# Appendix: Kramers partners and the direct Gaunt term

Time reversal removes the direct Gaunt term from the energy of a closed shell. Section A.3 carries this cancellation over to an open shell, and **that attempt is wrong**. Sections A.4 to A.7 expose, locate, mend and evaluate the error for the $1s2s\,{}^3S_1$ level of helium-like W and Bi.

## A.1 Premises and conventions

Atomic units are used, in which the speed of light $c$ is 137.036. The nucleus is assumed to be a fixed point charge $Z<c$. The one-electron operator and the Coulomb–Gaunt interaction are

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2-\frac Zr,\qquad g_{12}=\frac1{r_{12}}-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}.$$

The Dirac matrices are in the standard representation: $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks, and $\beta=\mathrm{diag}(1,1,-1,-1)$. The orbitals are orthonormal bound eigenspinors of $h$, and $g_{12}$ is taken to first order. All numbers below belong to this model.

For two spinors define the transition density $\rho_{pq}=\phi_p^\dagger\phi_q$ and the transition current $\mathbf j_{pq}=\phi_p^\dagger\boldsymbol\alpha\phi_q$. An electron in $\phi_p$ has the charge density $-\rho_{pp}$ and the electric current density $-c\,\mathbf j_{pp}$. Round brackets denote Coulomb integrals and square brackets Gaunt integrals:

$$(pq|p'q')=\iint\frac{\rho_{pq}(1)\,\rho_{p'q'}(2)}{r_{12}}\,d^3r_1d^3r_2,\qquad [pq|p'q']=\iint\frac{\mathbf j_{pq}(1)\cdot\mathbf j_{p'q'}(2)}{r_{12}}\,d^3r_1d^3r_2 .$$

The dot product involves no complex conjugation. By the Slater–Condon rules a single determinant has the energy

$$E=\sum_i h_{ii}+\frac12\sum_{i,j}\big\{(ii|jj)-(ij|ji)\big\}+E_G,\qquad E_G=D+X, \tag{A1}$$

with the direct and exchange Gaunt terms

$$D=-\frac12\sum_{i,j}[ii|jj],\qquad X=\frac12\sum_{i,j}[ij|ji]. \tag{A2}$$

The sums run over all occupied spinors and **include** $i=j$. These self terms cancel between $D$ and $X$. With this convention $D$ is a functional of the total current $\mathbf j_{\rm tot}=\sum_i\mathbf j_{ii}$:

$$D=-\frac12\iint\frac{\mathbf j_{\rm tot}(1)\cdot\mathbf j_{\rm tot}(2)}{r_{12}}\,d^3r_1d^3r_2 . \tag{A3}$$

The Fourier transform $4\pi/k^2$ of $1/r$ is positive. Hence $D$ is zero for a vanishing total current and strictly negative for any other.

### Kramers partners

Time reversal maps a spinor onto its Kramers partner,

$$\bar\phi=T\phi^*,\qquad T=-i\begin{pmatrix}\sigma_y&0\\0&\sigma_y\end{pmatrix}.$$

The matrix $T$ is real, orthogonal and antisymmetric, so that $T^2=-1$ and $\bar{\bar\phi}=-\phi$. It commutes with $\beta$ and obeys $T^\dagger\boldsymbol\alpha T=-\boldsymbol\alpha^*$. Since complex conjugation also reverses $\mathbf p$, the partners are eigenspinors of $h$ with the same energy.

An antisymmetric matrix contracted with a symmetric product gives zero. Therefore, for any four-component spinor and at every point,

$$\phi^\dagger(\mathbf r)\,\bar\phi(\mathbf r)=\sum_{\mu,\nu}T_{\mu\nu}\,\phi_\mu^*(\mathbf r)\,\phi_\nu^*(\mathbf r)=0. \tag{A4}$$

The relations $T^\dagger T=1$ and $T^\dagger\boldsymbol\alpha T=-\boldsymbol\alpha^*$ give

$$\rho_{\bar p\bar q}=\rho_{pq}^*=\rho_{qp},\qquad \mathbf j_{\bar p\bar q}=-\mathbf j_{pq}^*=-\mathbf j_{qp}. \tag{A5}$$

For $p=q$ this says that partners have equal charge densities and opposite current densities. The matrices $\boldsymbol\alpha T$ are symmetric, so the argument behind (A4) does not extend to the transition current $\mathbf j_{p\bar p}$.

## A.2 Gaunt integrals of s spinors

An $s_{1/2}$ spinor with real radial functions $P_p,Q_p$ and a constant spin function $\chi_p$ is written

$$\phi_p=\frac1{\sqrt{4\pi}\,r}\begin{pmatrix}P_p\,\chi_p\\-iQ_p\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_p\end{pmatrix},\qquad\int_0^\infty(P_p^2+Q_p^2)\,dr=1 .$$

Time reversal leaves $P_p$ and $Q_p$ unchanged and turns spin up into spin down. We write $a$ and $b$ for the $1s$ and $2s$ spinors with $m=+\tfrac12$. Their partners $\bar a$ and $\bar b$ have $m=-\tfrac12$.

The identity $\boldsymbol\sigma(\boldsymbol\sigma\cdot\hat{\mathbf r})=\hat{\mathbf r}+i\,\hat{\mathbf r}\times\boldsymbol\sigma$ and its adjoint give

$$\mathbf j_{pq}=\frac{u_{pq}\;\hat{\mathbf r}\times\boldsymbol\sigma_{pq}-i\,v_{pq}\,d_{pq}\,\hat{\mathbf r}}{4\pi r^2}, \tag{A6}$$

where $\boldsymbol\sigma_{pq}=\chi_p^\dagger\boldsymbol\sigma\chi_q$, $d_{pq}=\chi_p^\dagger\chi_q$ and

$$u_{pq}=P_pQ_q+Q_pP_q,\qquad v_{pq}=P_pQ_q-Q_pP_q .$$

The current (A6) is linear in $\hat{\mathbf r}$, so it selects the dipole term of the Legendre expansion of $1/r_{12}$. Averaged over both directions, $\hat r_{1k}\hat r_{2l}/r_{12}$ becomes $\tfrac19\delta_{kl}\,r_</r_>^2$, with $r_<$ and $r_>$ the smaller and the larger radius. The product of two azimuthal currents then carries the factor $\tfrac29$, the product of two radial currents carries $\tfrac13$, and the mixed products vanish:

$$[pq|p'q']=\tfrac29R[u_{pq},u_{p'q'}]\;\boldsymbol\sigma_{pq}\cdot\boldsymbol\sigma_{p'q'}-\tfrac13R[v_{pq},v_{p'q'}]\;d_{pq}d_{p'q'}, \tag{A7}$$

$$R[f_1,f_2]=\int_0^\infty\!\!\int_0^\infty f_1(r_1)\,\frac{r_<}{r_>^2}\,f_2(r_2)\,dr_1dr_2 .$$

The spin vectors are $\boldsymbol\sigma_{\uparrow\uparrow}=-\boldsymbol\sigma_{\downarrow\downarrow}=\hat{\mathbf z}$ and $\boldsymbol\sigma_{\uparrow\downarrow}=\boldsymbol\sigma_{\downarrow\uparrow}^*=\hat{\mathbf x}-i\hat{\mathbf y}$. Five radial integrals, evaluated in Section A.7, are needed:

$$A=R[u_{aa},u_{aa}],\quad B=R[u_{bb},u_{bb}],\quad C=R[u_{aa},u_{bb}],\quad U=R[u_{ab},u_{ab}],\quad V=R[v_{ab},v_{ab}].$$

With $v_{aa}=v_{bb}=0$ and $v_{ba}=-v_{ab}$, equation (A7) yields

$$[aa|aa]=\tfrac29A,\quad[bb|bb]=\tfrac29B,\quad[aa|bb]=\tfrac29C,\quad[ab|ba]=\tfrac29U+\tfrac13V,\quad[a\bar a|\bar aa]=\tfrac49A. \tag{A8}$$

Two $s_{1/2}$ electrons couple to $J=0$ or $J=1$. The determinant $|ab\rangle$ has $M=1$ and is therefore a component of the $J=1$ level, labelled $1s2s\,{}^3S_1$. The configuration $1s2p_{1/2}$ has the same zeroth-order energy but opposite parity and does not mix with it. The first-order Gaunt energy of the level is thus $E_G$ of this one determinant.

## A.3 The wrong attempt

**The following derivation contains a false step, and its result is wrong.** Its aim is the Gaunt energy of $|ab\rangle$.

**Step 1.** Each occupied spinor has a Kramers partner of the same energy, and by (A5) the partner carries the opposite current density.

**Step 2.** The currents therefore cancel in pairs. The total current vanishes, and (A3) gives $D=0$.

**Step 3.** The Gaunt energy reduces to the exchange sum in (A2), which for the occupied spinors $a$ and $b$ is

$$X=\tfrac12[aa|aa]+\tfrac12[bb|bb]+[ab|ba].$$

**Step 4.** Insertion of (A8) gives

$$E_G^{\rm wrong}=\tfrac19(A+B)+\tfrac29U+\tfrac13V\qquad\textbf{(wrong)}. \tag{A9}$$

This wrong formula raises the $^3S_1$ level by 35.6 eV in helium-like W ($Z$ = 74) and by 52.2 eV in helium-like Bi ($Z$ = 83).

## A.4 The symptom

Steps 1 and 2 make no use of the number of electrons, so they can be tested on a hydrogen-like ion with a single electron in $a$. The exchange sum then has one term, and the same reasoning returns

$$E_G^{\rm wrong}(1s)=\tfrac12[aa|aa]=\tfrac19A .$$

This is 27.0 eV for W and 39.4 eV for Bi. But a one-electron Hamiltonian contains no pair operator $g_{12}$, and its Gaunt energy is zero. The attempt makes the electron interact with its own current.

The same defect can be read off (A9) without any numbers. A two-electron determinant is linear in each of its spinors. If $\phi_b$ is multiplied by a real factor $\lambda$, the unnormalised matrix element of any operator is multiplied by $\lambda^2$. The integrals $C$, $U$ and $V$ scale in this way, whereas $A$ does not change and $B$ scales as $\lambda^4$. The term $\tfrac19(A+B)$ therefore cannot be part of an expectation value in $|ab\rangle$.

## A.5 The faulty line

Step 1 is true, and Steps 3 and 4 evaluate $X$ correctly. **The fault is Step 2**, which treats the existence of a partner as if the partner were occupied. The total current is a sum over occupied spinors. With occupation numbers $n_i$ and $n_{\bar i}$ equal to 0 or 1, equation (A5) gives

$$\mathbf j_{\rm tot}=\sum_{\text{pairs }i}(n_i-n_{\bar i})\,\mathbf j_{ii}. \tag{A10}$$

A filled pair drops out, while a half-filled pair contributes the whole current of its electron. In $|ab\rangle$ both $\bar a$ and $\bar b$ are empty, and by (A6)

$$\mathbf j_{\rm tot}=\frac{u_{aa}+u_{bb}}{4\pi r^2}\;\hat{\mathbf r}\times\hat{\mathbf z}. \tag{A11}$$

This current circulates about the $z$ axis. It does not vanish, because $u_{aa}$ and $u_{bb}$ are both negative near the nucleus, as (A17) below shows. Hence $D<0$.

The figure compares the radial factor $u_{aa}+u_{bb}$ of the true total current with the zero claimed in Step 2, for helium-like W ($Z$ = 74), and also shows the two contributions from (A17) separately. The $1s$ current dominates, and near the nucleus the $2s$ current adds to it. Farther out the $2s$ current reverses over a short range, but it is too weak there to cancel the $1s$ current.

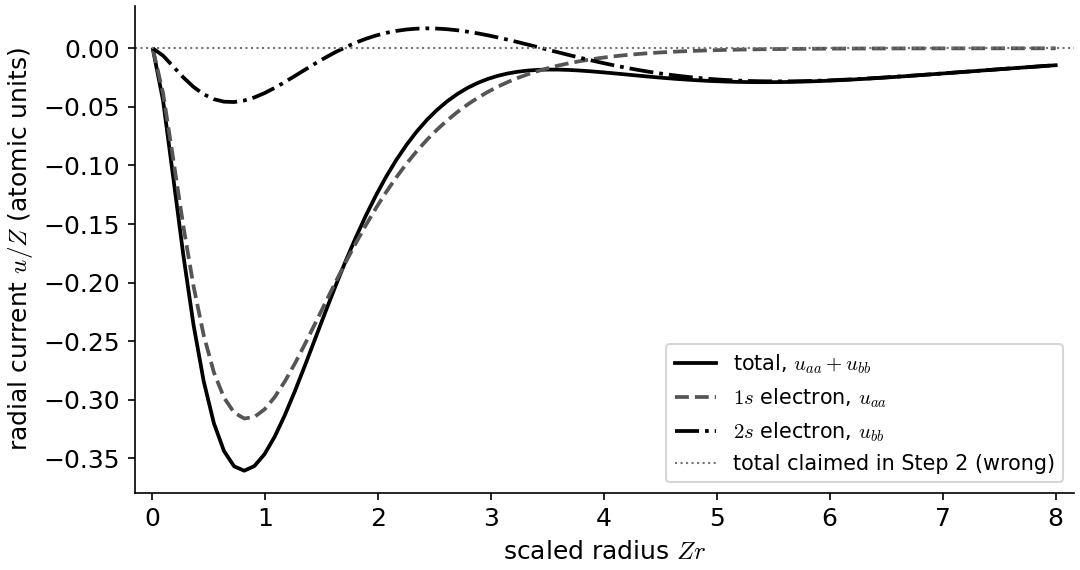

The degeneracy of $|ab\rangle$ with its time-reversed image $|\bar a\bar b\rangle$ does not rescue Step 2. The two states have opposite total currents, whose average is zero. The functional (A3) is quadratic in the current, however, so both states have the same negative $D$, and so does the average of their energies.

## A.6 The mended derivation

### Closed shells

Let the determinant consist of filled Kramers pairs. Then $n_i=n_{\bar i}$ for every pair, (A10) gives $\mathbf j_{\rm tot}=0$, and $D=0$. By (A5) an exchange integral of either kind is unchanged when both spinors are replaced by their partners, and a direct Coulomb integral is unchanged when either one is replaced. Equation (A1) becomes a sum over pairs:

$$E=2\sum_i h_{ii}+\sum_{i,j}\Big\{2(ii|jj)-(ij|ji)-(i\bar j|\bar ji)+[ij|ji]+[i\bar j|\bar ji]\Big\}. \tag{A12}$$

The Gaunt interaction enters (A12) through exchange integrals alone. By the pointwise orthogonality (A4), the density $\rho_{i\bar i}$ is zero everywhere, so the Coulomb exchange within a pair vanishes:

$$(i\bar i|\bar ii)=0 .$$

For the helium-like ground state, (A12) and (A8) then give

$$E(1s^2)=2h_{aa}+(aa|aa)+[aa|aa]+[a\bar a|\bar aa],\qquad E_G(1s^2)=\tfrac29A+\tfrac49A=\tfrac23A. \tag{A13}$$

The statement $D=0$ refers to the sum that includes the self terms. The direct interaction between the two different electrons is $-[aa|\bar a\bar a]=\tfrac29A$, which is not zero. Within $D$ it is cancelled by the two self terms, each equal to $-\tfrac19A$, and the same amount reappears as the self terms of $X$.

### The open shell

For $|ab\rangle$ the direct term has to be kept. From (A2) and (A8),

$$D=-\tfrac12[aa|aa]-\tfrac12[bb|bb]-[aa|bb]=-\tfrac19(A+B+2C). \tag{A14}$$

The exchange term is the right-hand side of (A9). In the sum $D+X$ the self terms cancel, leaving

$$\boxed{E_G(1s2s\,{}^3S_1)=\tfrac29(U-C)+\tfrac13V.} \tag{A15}$$

Both symptoms have disappeared. Every term of (A15) scales as $\lambda^2$, and for a single electron $D=-\tfrac19A$ cancels $X=\tfrac19A$.

### Check by rotational invariance

The Gaunt operator is a scalar, so the $M=0$ component of the level must have the same energy as the $M=1$ component. The $M=0$ state is $(|a\bar b\rangle+|\bar ab\rangle)/\sqrt2$. By (A7) each of its two determinants has the diagonal element

$$-[aa|\bar b\bar b]+[a\bar b|\bar ba]=\tfrac29C+\tfrac49U,$$

and the element between them is

$$-[a\bar a|\bar bb]+[ab|\bar b\bar a]=-\tfrac49C-\tfrac29U+\tfrac13V .$$

The sum of these two elements is $\tfrac29(U-C)+\tfrac13V$, in agreement with (A15). Their difference, $\tfrac23(C+U)-\tfrac13V$, is the Gaunt energy of the $J=0$ level $1s2s\,{}^1S_0$.

## A.7 Size of the error in helium-like W and Bi

Subtraction of (A15) from (A9) gives the error

$$\Delta=E_G^{\rm wrong}-E_G=-D=\tfrac19(A+B)+\tfrac29C. \tag{A16}$$

It is positive by (A3) and (A11). Its first part is the uncancelled self-interaction. Its second part comes from omitting the direct interaction between the $1s$ and $2s$ currents.

### Radial integrals

Put $x=Zr$, $\zeta=Z/c$ and $\gamma=\sqrt{1-\zeta^2}$. For an $s_{1/2}$ state of energy $\varepsilon c^2$, rest energy included, the radial Dirac equations are

$$\frac{dP}{dx}=\frac Px+\Big(\frac{1+\varepsilon}\zeta+\frac\zeta x\Big)Q,\qquad\frac{dQ}{dx}=-\frac Qx+\Big(\frac{1-\varepsilon}\zeta-\frac\zeta x\Big)P .$$

With $N=\sqrt{2(1+\gamma)}$ and $w=2/[N(N-1)]$, the $1s$ solution has $\varepsilon=\gamma$ and the $2s$ solution has $\varepsilon=N/2$:

$$P_a=\mathcal N_a\sqrt{1+\gamma}\;x^\gamma e^{-x},\qquad Q_a=-\mathcal N_a\sqrt{1-\gamma}\;x^\gamma e^{-x},$$

$$P_b=\mathcal N_b\sqrt{1+N/2}\;x^\gamma e^{-x/N}(N-wx),\qquad Q_b=-\mathcal N_b\sqrt{1-N/2}\;x^\gamma e^{-x/N}(N+2-wx).$$

Normalisation requires

$$\mathcal N_a^2=\frac{2^{2\gamma}Z}{\Gamma(2\gamma+1)},\qquad\mathcal N_b^2=\Big(\frac2N\Big)^{2\gamma}\frac{(N-1)Z}{2N^2\,\Gamma(2\gamma+1)} .$$

With the abbreviation $K=2\zeta\mathcal N_a\mathcal N_b/(N\sqrt{N+2})$, the radial currents are

$$\begin{aligned}u_{aa}&=-2\zeta\,\mathcal N_a^2\,x^{2\gamma}e^{-2x},\\u_{bb}&=-(2\zeta/N)\,\mathcal N_b^2\,x^{2\gamma}e^{-2x/N}(N-wx)(N+2-wx),\\u_{ab}&=-K\,x^{2\gamma}e^{-(1+1/N)x}\,\{N(N+2)-(N+1)wx\},\\v_{ab}&=-K\,w\,x^{2\gamma+1}e^{-(1+1/N)x}.\end{aligned} \tag{A17}$$

Each is a sum of powers of $x$ times an exponential. For two such terms, the substitution $y=r_</r_>$ and integration over the larger radius give

$$R[x^\mu e^{-kx},x^\nu e^{-lx}]=\frac{\Gamma(\mu+\nu+1)}Z\int_0^1\Big\{\frac{y^{\nu+1}}{(k+ly)^{\mu+\nu+1}}+\frac{y^{\mu+1}}{(l+ky)^{\mu+\nu+1}}\Big\}dy. \tag{A18}$$

Quadrature of (A18) for the terms of (A17) yields the following values.

| Quantity | W | Bi |
|---|---|---|
| $Z$ | 74 | 83 |
| $\zeta$ | 0.5400 | 0.6057 |
| $A$ (eV) | 243.32 | 354.36 |
| $B$ (eV) | 5.67 | 8.71 |
| $C$ (eV) | 26.02 | 38.82 |
| $U$ (eV) | 25.24 | 37.33 |
| $V$ (eV) | 7.01 | 10.55 |

### Energies

| Gaunt energy or error (eV) | W | Bi |
|---|---|---|
| $1s^2$, from (A13) | 162.22 | 236.24 |
| $^3S_1$, **wrong**, from (A9) | 35.61 | 52.15 |
| $^3S_1$, correct, from (A15) | 2.16 | 3.18 |
| Error $\Delta=-D$ | 33.45 | 48.97 |
| Self-interaction part $\tfrac19(A+B)$ | 27.67 | 40.34 |
| Mutual part $\tfrac29C$ | 5.78 | 8.63 |

The wrong Gaunt energy is 16.5 times the correct one in W and 16.4 times the correct one in Bi. Dropping $D$ leaves the closed-shell ground state unchanged. The excitation energy from $1s^2$ to $1s2s\,{}^3S_1$ therefore comes out too high by the whole of $\Delta$, that is, by 33.4 eV in W and 49.0 eV in Bi.

Striking the self terms from $X$ while still omitting the direct term passes the one-electron test but does not mend the result. The triplet energy would remain too high by $\tfrac29C$, which in both ions exceeds the correct Gaunt energy itself. The same rule would also give $\tfrac49A$ for the ground state, two thirds of the value (A13).

Each function in (A17) carries one factor $\zeta$, so each radial integral is $Z\zeta^2=Z^3/c^2$ times a coefficient that stays finite as $\zeta\to0$. Setting $\gamma=1$ and $N=2$ gives the limiting coefficients $\tfrac38$ for $A$, $\tfrac1{27}$ for both $C$ and $U$, 0.00732 for $B$ and 0.00960 for $V$. In units of $Z^3/c^2$, the correct triplet Gaunt energy then tends to 0.00320 and the error to 0.0507. The omitted direct term is thus of the same order in $Z$ and $1/c$ as the exchange term that was kept, and the ratio of the wrong to the correct Gaunt energy tends to 16.8.